\section*{Axial diffusion and the far-downstream depletion law}

In a developed parabolic flow of mean speed $U$ between an absorbing susceptor and an inert wall a distance $H$ away, the transport-limited growth rate $G$ finally decays as
\begin{equation}
G\propto\exp\left(-\lambda_0\,\frac{Dx}{UH^2}\right),\qquad \lambda_0=2.43.
\label{eq:law}
\end{equation}
Here $x$ is the distance along the flow and $D$ the diffusivity of the silicon precursor. Plug flow replaces $\lambda_0$ by $\mu=\pi^2/4=2.47$.

The assumption examined: the precursor is carried along the channel by the flow and does not diffuse along $x$. We locate it in the derivation, drop it, derive the first correction to $\lambda_0$, bound that correction, and evaluate it for a model of SiCl$_4$ in H$_2$.

\subsection*{Model}

Premises, kept throughout:
\begin{itemize}
\item The problem is steady and two-dimensional. The susceptor is the plane $y=0$, the inert wall the plane $y=H$. The channel extends indefinitely downstream, and the precursor number density $c$ stays bounded there.
\item The gas is isothermal, with constant density and constant $D$.
\item The velocity is $Uw(\eta)$ along $x$, with $\eta=y/H$ and $w=6\eta(1-\eta)$. Plug flow means $w=1$. Both profiles have mean 1.
\item The precursor is dilute, leaves the flow unchanged and does not react in the gas.
\item The susceptor consumes the precursor instantly and irreversibly, one silicon atom per molecule: $c=0$ at $y=0$. The inert wall takes up nothing: $\partial_y c=0$ at $y=H$.
\end{itemize}
With $\Omega$ the volume per atom of the crystal, the growth rate is $G=\Omega D\,\partial_y c$ at $y=0$. Conservation of the precursor gives
\begin{equation}
Uw\,\frac{\partial c}{\partial x}=D\left(\frac{\partial^2c}{\partial y^2}+\frac{\partial^2c}{\partial x^2}\right).
\label{eq:cons}
\end{equation}
Measure $x$ by the distance the gas travels in the transverse diffusion time $H^2/D$:
\begin{equation}
\xi=\frac{Dx}{UH^2}=\frac{x}{H\,\mathrm{Pe}},\qquad \mathrm{Pe}=\frac{UH}{D},\qquad \varepsilon=\frac{1}{\mathrm{Pe}^2}.
\end{equation}
$\mathrm{Pe}$ is the P\'eclet number based on the full height and the mean speed. Equation~\eqref{eq:cons} becomes
\begin{equation}
w\,\frac{\partial c}{\partial\xi}=\frac{\partial^2c}{\partial\eta^2}+\varepsilon\,\frac{\partial^2c}{\partial\xi^2}.
\label{eq:scaled}
\end{equation}
The coefficients do not depend on $\xi$, so look for modes $c=\phi(\eta)\,e^{-\lambda\xi}$:
\begin{equation}
\phi''+\left(\lambda w+\varepsilon\lambda^2\right)\phi=0,\qquad \phi(0)=0,\qquad \phi'(1)=0.
\label{eq:mode}
\end{equation}
Notation: a prime is $d/d\eta$, and $\langle f\rangle=\int_0^1 f\,d\eta$. A mode with $\lambda>0$ falls by a factor $e$ over the depletion length
\begin{equation}
\ell=\frac{H\,\mathrm{Pe}}{\lambda}.
\label{eq:ell}
\end{equation}

\subsection*{Where the assumption enters}

It enters at one step: $\varepsilon$ is set to zero in \eqref{eq:scaled}. The mode equation then reads
\begin{equation}
\phi_0''+\lambda_0w\,\phi_0=0,
\label{eq:zero}
\end{equation}
with the same wall conditions. Its lowest eigenvalue is the $\lambda_0$ of \eqref{eq:law}, and the depletion length is $\ell_0=UH^2/(\lambda_0D)$. For $w=1$ the lowest mode is $\sin(\pi\eta/2)$, with eigenvalue $\mu$.

The step has two effects.

First, it removes $\varepsilon\lambda^2$ beside $\lambda w$ in \eqref{eq:mode}. The ratio of the two is $\varepsilon\lambda/w$. In the middle of the channel this is of order $\mathrm{Pe}^{-2}$, but it diverges at both walls, where $w$ vanishes. A pointwise comparison therefore does not give the error. A suitable average across the channel has to be derived.

Second, it lowers the order of \eqref{eq:scaled} in $\xi$ from two to one. With $\varepsilon=0$ the inlet profile fixes the solution. With $\varepsilon>0$ a downstream condition is needed too, and the eigenvalue problem is quadratic in $\lambda$.

The eigenvalues remain real. Multiply \eqref{eq:mode} by the complex conjugate of $\phi$ and integrate by parts; the wall conditions remove the boundary terms:
\begin{equation}
\varepsilon\lambda^2\langle|\phi|^2\rangle+\lambda\langle w|\phi|^2\rangle-\langle|\phi'|^2\rangle=0.
\end{equation}
The three averages are positive, so this quadratic has a positive discriminant. No mode oscillates along the channel.

\subsection*{The decay constant as an intersection}

For real $\lambda$ define
\begin{equation}
\sigma(\lambda)=\min_{f(0)=0}\frac{\langle f'^2\rangle-\lambda\langle wf^2\rangle}{\langle f^2\rangle}.
\label{eq:sigma}
\end{equation}
By Rayleigh's principle, $\sigma$ is the lowest eigenvalue of the operator $-d^2/d\eta^2-\lambda w$ under the wall conditions of \eqref{eq:mode}. By Sturm--Liouville theory it is simple and depends smoothly on $\lambda$, and its eigenfunction has no node; take that function positive. Equation~\eqref{eq:mode} says that $\varepsilon\lambda^2$ is an eigenvalue of the same operator. The nodeless mode thus obeys
\begin{equation}
\sigma(\lambda)=\varepsilon\lambda^2.
\label{eq:cross}
\end{equation}
The velocity profile sits on the left, the P\'eclet number on the right. Three properties of $\sigma$ are needed.

\emph{Slope.} Let $f$ be the eigenfunction, $f''+(\lambda w+\sigma)f=0$. Differentiate with respect to $\lambda$, writing $g=\partial f/\partial\lambda$:
\begin{equation}
g''+(\lambda w+\sigma)g=-\left(w+\frac{d\sigma}{d\lambda}\right)f.
\end{equation}
Multiply by $f$ and integrate. Since $g$ obeys the same wall conditions as $f$, two integrations by parts make the left side vanish. Hence
\begin{equation}
\frac{d\sigma}{d\lambda}=-\frac{\langle wf^2\rangle}{\langle f^2\rangle}<0.
\label{eq:slope}
\end{equation}

\emph{Shape.} By \eqref{eq:sigma}, $\sigma$ is a minimum over functions linear in $\lambda$, so it is concave. It lies below its tangents and above its chords.

\emph{Two values.} At $\lambda=0$ the eigenfunction is $\sin(\pi\eta/2)$ and $\sigma(0)=\mu$. By \eqref{eq:zero}, $\sigma(\lambda_0)=0$.

For $\lambda>0$ the left side of \eqref{eq:cross} falls from $\mu$ and the right side rises from zero. There is one positive root, and for $\varepsilon>0$ it satisfies
\begin{equation}
0<\lambda<\lambda_0.
\end{equation}
So axial diffusion slows the decay at every P\'eclet number. The higher eigenvalues of the operator lie above $\sigma$ and give larger positive roots, that is, modes that die faster.

For $\lambda<0$ all eigenvalues of the operator exceed $\mu$, so a negative root has $|\lambda|>\pi\,\mathrm{Pe}/2$. Such a mode grows downstream, by a factor $e$ in less than $2H/\pi$. Boundedness excludes it; this is the downstream condition. From here on $\lambda$ and $\phi$ denote the positive root of \eqref{eq:cross} and its mode.

This root governs the growth rate. Suppose that on one cross-section, taken as $\xi=0$, the profile $c$ lies between two positive multiples of $\phi$. By the maximum principle for \eqref{eq:scaled}, the bounded solution stays between the same multiples of $\phi\,e^{-\lambda\xi}$ downstream. All three functions vanish at $\eta=0$, so their slopes there are ordered in the same way. Hence $G$ lies between two constant multiples of $e^{-\lambda\xi}$. The inlet profile affects the prefactor and leaves the decay constant unchanged.

\subsection*{Solution of the mode equation}

Put $s=\eta-\tfrac12$, so that $w=\tfrac32-6s^2$, and define
\begin{equation}
b=\sqrt{6\lambda},\qquad a=\frac14-\frac{\tfrac32\lambda+\varepsilon\lambda^2}{4b}.
\end{equation}
Equation~\eqref{eq:mode} becomes Weber's equation, $\phi''+[(1-4a)b-b^2s^2]\phi=0$. In terms of Kummer's function $M$, its even and odd solutions are
\begin{equation}
f_e=e^{-bs^2/2}M\left(a,\tfrac12,bs^2\right),\qquad f_o=s\,e^{-bs^2/2}M\left(a+\tfrac12,\tfrac32,bs^2\right).
\end{equation}
Their Wronskian $f_ef_o'-f_of_e'$ is constant and equals 1, its value at $s=0$. The combination that vanishes at the susceptor, $s=-\tfrac12$, is
\begin{equation}
\phi=f_o\left(\tfrac12\right)f_e(s)+f_e\left(\tfrac12\right)f_o(s).
\label{eq:phi}
\end{equation}
Its slope at the susceptor is the Wronskian, so it is normalised to $\phi'=1$ at $\eta=0$.

The condition at the inert wall becomes $(f_ef_o)'=0$ at $s=\tfrac12$. Write $z=b/4$, $M_1=M(a,\tfrac12,z)$ and $M_2=M(a+\tfrac12,\tfrac32,z)$. The rule $dM(\alpha,\beta,z)/dz=(\alpha/\beta)M(\alpha+1,\beta+1,z)$ gives
\begin{equation}
\begin{split}
(1-2z)M_1M_2+2z\Big[&2a\,M\left(a+1,\tfrac32,z\right)M_2\\
&+\tfrac13(2a+1)\,M_1\,M\left(a+\tfrac32,\tfrac52,z\right)\Big]=0.
\end{split}
\label{eq:root}
\end{equation}
This holds for any $\varepsilon\ge0$. At $\varepsilon=0$ its lowest positive root is $\lambda_0=2.4304$, the coefficient in \eqref{eq:law}. Quadrature of the corresponding mode \eqref{eq:phi} gives two ratios used below:
\begin{equation}
r=\frac{\langle\phi_0^2\rangle}{\langle w\phi_0^2\rangle}=0.9706,\qquad m_0=\frac{\langle\phi_0\rangle}{\langle w\phi_0\rangle}=0.9459.
\label{eq:ratios}
\end{equation}

\subsection*{The first correction}

By \eqref{eq:slope} the slope of $\sigma$ at $\lambda_0$ is $-1/r$. Near $\lambda_0$, equation~\eqref{eq:cross} reads
\begin{equation}
-\frac{\lambda-\lambda_0}{r}+O\left((\lambda-\lambda_0)^2\right)=\varepsilon\lambda^2.
\end{equation}
The slope is not zero, so by the implicit function theorem $\lambda$ is a smooth function of $\varepsilon$ near $\varepsilon=0$. The expansion runs in powers of $\mathrm{Pe}^{-2}$ and has no term in $\mathrm{Pe}^{-1}$. To first order, put $\lambda=\lambda_0$ on the right:
\begin{equation}
\lambda=\lambda_0\left[1-\frac{r\lambda_0}{\mathrm{Pe}^2}+O\left(\mathrm{Pe}^{-4}\right)\right],\qquad r\lambda_0=2.36.
\label{eq:first}
\end{equation}
This is the first correction. It is the pointwise ratio $\varepsilon\lambda_0/w$ with $w$ replaced by its mean under the weight $\phi_0^2$, which is $1/r$. That mean is finite and positive, so the zeros of $w$ at the walls cause no divergence.

Insert \eqref{eq:first} in \eqref{eq:ell}:
\begin{equation}
\ell=\frac{UH^2}{\lambda_0D}+r\,\frac{D}{U}+O\left(H\,\mathrm{Pe}^{-3}\right).
\label{eq:length}
\end{equation}
Axial diffusion adds the length $rD/U$ to the depletion length. This added length does not depend on the channel height.

Plug flow can be solved in closed form. For $w=1$, definition \eqref{eq:sigma} gives $\sigma=\mu-\lambda$, and \eqref{eq:cross} is a quadratic with positive root
\begin{equation}
\lambda_p=\frac{2\mu}{1+\sqrt{1+4\mu\varepsilon}}=\mu\left[1-\mu\varepsilon+O(\varepsilon^2)\right].
\label{eq:plug}
\end{equation}
This agrees with \eqref{eq:first} when $r=1$ and $\lambda_0$ is replaced by $\mu$.

The two profiles can be ordered. In $\sin^2(\pi\eta/2)=\tfrac12(1-\cos\pi\eta)$ the cosine is odd about the midplane, while the parabola $w$ is even. Hence $\langle w\sin^2(\pi\eta/2)\rangle=\langle\sin^2(\pi\eta/2)\rangle$, and by \eqref{eq:slope} the parabolic $\sigma$ has slope $-1$ at $\lambda=0$. Its tangent there is the plug-flow line $\mu-\lambda$. Concavity gives $\lambda\le\lambda_p$ at every $\varepsilon$, and in particular $\lambda_0\le\mu$.

\subsection*{Bounds at any P\'eclet number}

On $0\le\lambda\le\lambda_0$ the concave function $\sigma$ lies above the chord through $(0,\mu)$ and $(\lambda_0,0)$, and below the tangent at $\lambda_0$. At the root of \eqref{eq:cross}, therefore,
\begin{equation}
\frac{\mu}{\lambda_0}(\lambda_0-\lambda)\le\varepsilon\lambda^2\le\frac{\lambda_0-\lambda}{r}.
\label{eq:chord}
\end{equation}
Let $\Lambda(q)$ be the positive solution of $\Lambda+q\varepsilon\Lambda^2=\lambda_0$:
\begin{equation}
\Lambda(q)=\frac{2\lambda_0}{1+\sqrt{1+4q\lambda_0\varepsilon}}=\lambda_0\left[1-q\lambda_0\varepsilon+2(q\lambda_0\varepsilon)^2-\dots\right].
\end{equation}
Since $\lambda+q\varepsilon\lambda^2$ increases with positive $\lambda$, the inequalities \eqref{eq:chord} turn into
\begin{equation}
\Lambda(\lambda_0/\mu)\le\lambda\le\Lambda(r),\qquad \lambda_0/\mu=0.9850.
\label{eq:bounds}
\end{equation}
The upper bound reproduces \eqref{eq:first} to first order. The pair encloses all higher orders.

The left inequality of \eqref{eq:chord}, with $\lambda<\lambda_0$, also gives
\begin{equation}
0<\frac{\lambda_0-\lambda}{\lambda_0}<\frac{\lambda_0^2}{\mu\,\mathrm{Pe}^2}.
\end{equation}
So the coefficient in \eqref{eq:law} is correct to a relative tolerance $\delta$ whenever
\begin{equation}
\mathrm{Pe}\ge\frac{2\lambda_0}{\pi\sqrt\delta}.
\label{eq:crit}
\end{equation}

For slow flow, combine \eqref{eq:ell} and \eqref{eq:cross} into $\ell=H/\sqrt{\sigma(\lambda)}$. Since $\sigma<\mu$, the depletion length exceeds $2H/\pi$ at every speed. As $U\to0$, the root $\lambda<\pi\,\mathrm{Pe}/2$ tends to zero, $\sigma\to\mu$ and $\ell\to2H/\pi$. The uncorrected length $\ell_0$ tends to zero instead.

\subsection*{The correction in the flux balance}

Define the mixed-mean density $c_b=\langle wc\rangle$ and the Sherwood number $\mathrm{Sh}$, based on $H$, by writing the flux into the susceptor as $\mathrm{Sh}\,Dc_b/H$. For the lowest mode, $\mathrm{Sh}=\phi'(0)/\langle w\phi\rangle$. Integrate \eqref{eq:mode} across the channel:
\begin{equation}
\phi'(0)=\lambda\langle w\phi\rangle+\varepsilon\lambda^2\langle\phi\rangle.
\end{equation}
With $m=\langle\phi\rangle/\langle w\phi\rangle$ this is
\begin{equation}
\mathrm{Sh}=\lambda\,(1+\varepsilon\lambda m).
\label{eq:balance}
\end{equation}
Per unit width, convection carries $UHc_b$ through a cross-section. Diffusion carries $-D\int_0^H\partial_xc\,dy=\varepsilon\lambda m\,UHc_b$, also downstream. The bracket in \eqref{eq:balance} is thus the total axial flux divided by the convective flux.

At $\varepsilon=0$ the Sherwood number and the decay constant are the same number, $\lambda_0$. Axial diffusion separates them. Insert \eqref{eq:first} in \eqref{eq:balance}:
\begin{equation}
\mathrm{Sh}=\lambda_0\left[1-\frac{(r-m_0)\lambda_0}{\mathrm{Pe}^2}+O\left(\mathrm{Pe}^{-4}\right)\right],\qquad (r-m_0)\lambda_0=0.060.
\end{equation}
This coefficient is less than a tenth of that in \eqref{eq:first}. For plug flow $r=m_0=1$ and it vanishes. The slower decay therefore comes mainly from the larger axial flux: at a given $c_b$ the susceptor removes nearly the same amount per unit length, but from a larger supply.

\subsection*{Size for SiCl$_4$ in H$_2$}

Take a channel of height $H=2$ cm with the gas at 1150\,$^\circ$C throughout. Assume $D=5$ cm$^2$/s for SiCl$_4$ in H$_2$ and a mean speed $U=25$ cm/s, both referred to the hot gas. These are assumed parameters, so the numbers below are those of the model. The temperature enters through $D$ and $U$.

Then $\mathrm{Pe}=10$ and $\varepsilon=0.010$.

\emph{Decay constant.} Equation~\eqref{eq:first} lowers the coefficient by 2.36\,\%, from 2.4304 to 2.3730. The bounds \eqref{eq:bounds} give
\begin{equation}
2.37482\le\lambda\le 2.37559,
\end{equation}
and the root of \eqref{eq:root} is $\lambda=2.37558$, a reduction of 2.25\,\%. The first-order term overstates the reduction by 4.6\,\% of its size.

\emph{Depletion length.} Without axial diffusion $\ell_0=8.23$ cm. The added length in \eqref{eq:length} is $rD/U=0.19$ cm. The root gives $\ell=8.42$ cm.

\emph{Fluxes.} The diffusive axial flux is 2.25\,\% of the convective one. The Sherwood number is 2.4290, lower than $\lambda_0$ by 0.057\,\%.

\emph{Onset of the far-downstream regime.} The second positive root of \eqref{eq:root} is $\lambda_2=19.4$; at $\varepsilon=0$ it is 23.6. Relative to the lowest mode, the second falls by a factor $e$ over $H\,\mathrm{Pe}/(\lambda_2-\lambda)=1.17$ cm, against 0.945 cm without axial diffusion. The approach to a single exponential is slower, but its length scale is still less than a fifth of $\ell$.

\emph{Growth rate.} Take two points a distance $\Delta x$ apart, both where the lowest mode dominates. The prefactor cancels in the ratio of their growth rates, which is $e^{-\Delta x/\ell}$. Compared with \eqref{eq:law}, this ratio is larger by the factor
\begin{equation}
\frac{e^{-\Delta x/\ell}}{e^{-\Delta x/\ell_0}}=\exp\left[\frac{\lambda_0-\lambda}{\lambda_0}\,\frac{\Delta x}{\ell_0}\right].
\label{eq:accum}
\end{equation}
The error in the decay constant accumulates with the number of depletion lengths travelled. Over $\Delta x=20$ cm the growth rate falls to 9.30\,\% of its starting value, where \eqref{eq:law} gives 8.80\,\%. The factor \eqref{eq:accum} is 1.056.

\emph{Other speeds.} The table keeps $D$ and $H$ and adds three further assumed speeds. The last two columns use the root of \eqref{eq:root}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$U$ (cm/s) & Pe & $\lambda$, first order & $\lambda$, root & $1-\lambda/\lambda_0$ (\%) & $\ell$ (cm)\\
\hline
10 & 4 & 2.0721 & 2.1496 & 11.6 & 3.72\\
25 & 10 & 2.3730 & 2.3756 & 2.25 & 8.42\\
50 & 20 & 2.4160 & 2.4162 & 0.583 & 16.6\\
100 & 40 & 2.4268 & 2.4268 & 0.147 & 33.0\\
\hline
\end{tabular}
\end{center}

For a tolerance $\delta=0.01$, condition \eqref{eq:crit} is $\mathrm{Pe}\ge 15.5$, or $U\ge 38.7$ cm/s in this channel.

The decay constant of the parabolic flow stays close to $\lambda_0$ at large $\mathrm{Pe}$ and drops ever more steeply as the flow slows. The figure shows the root of \eqref{eq:root} against $\mathrm{Pe}$, its only parameter, together with the first-order result \eqref{eq:first}, which nearly coincides with it at the model value $\mathrm{Pe}=10$ but visibly overstates the reduction at $\mathrm{Pe}=4$. The plug-flow value \eqref{eq:plug} lies above the root throughout and tends to $\mu$ instead of $\lambda_0$.

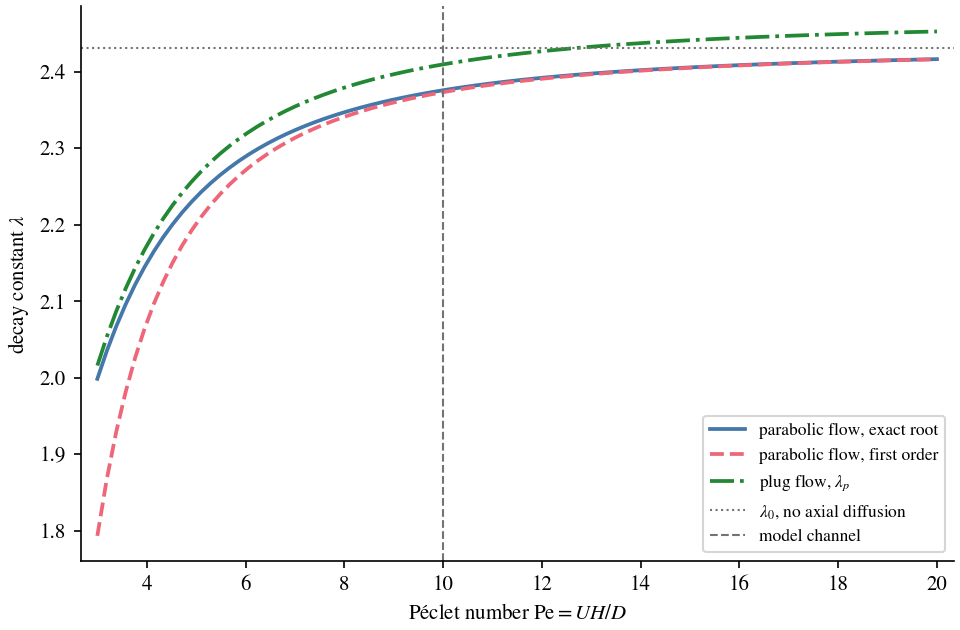

\emph{Comparison with the velocity profile.} Replacing the parabola by plug flow raises the coefficient by 1.52\,\%. The first-order shift from axial diffusion has the opposite sign, and the same size when $r\lambda_0^2/\mathrm{Pe}^2=\mu-\lambda_0$, that is, at
\begin{equation}
\mathrm{Pe}_*=\lambda_0\sqrt{\frac{r}{\mu-\lambda_0}}=12.4.
\end{equation}
In the model channel this corresponds to $U=31.1$ cm/s. The assumed 25 cm/s lies below it: there, leaving out axial diffusion changes the decay constant by more than replacing the parabolic profile by plug flow does.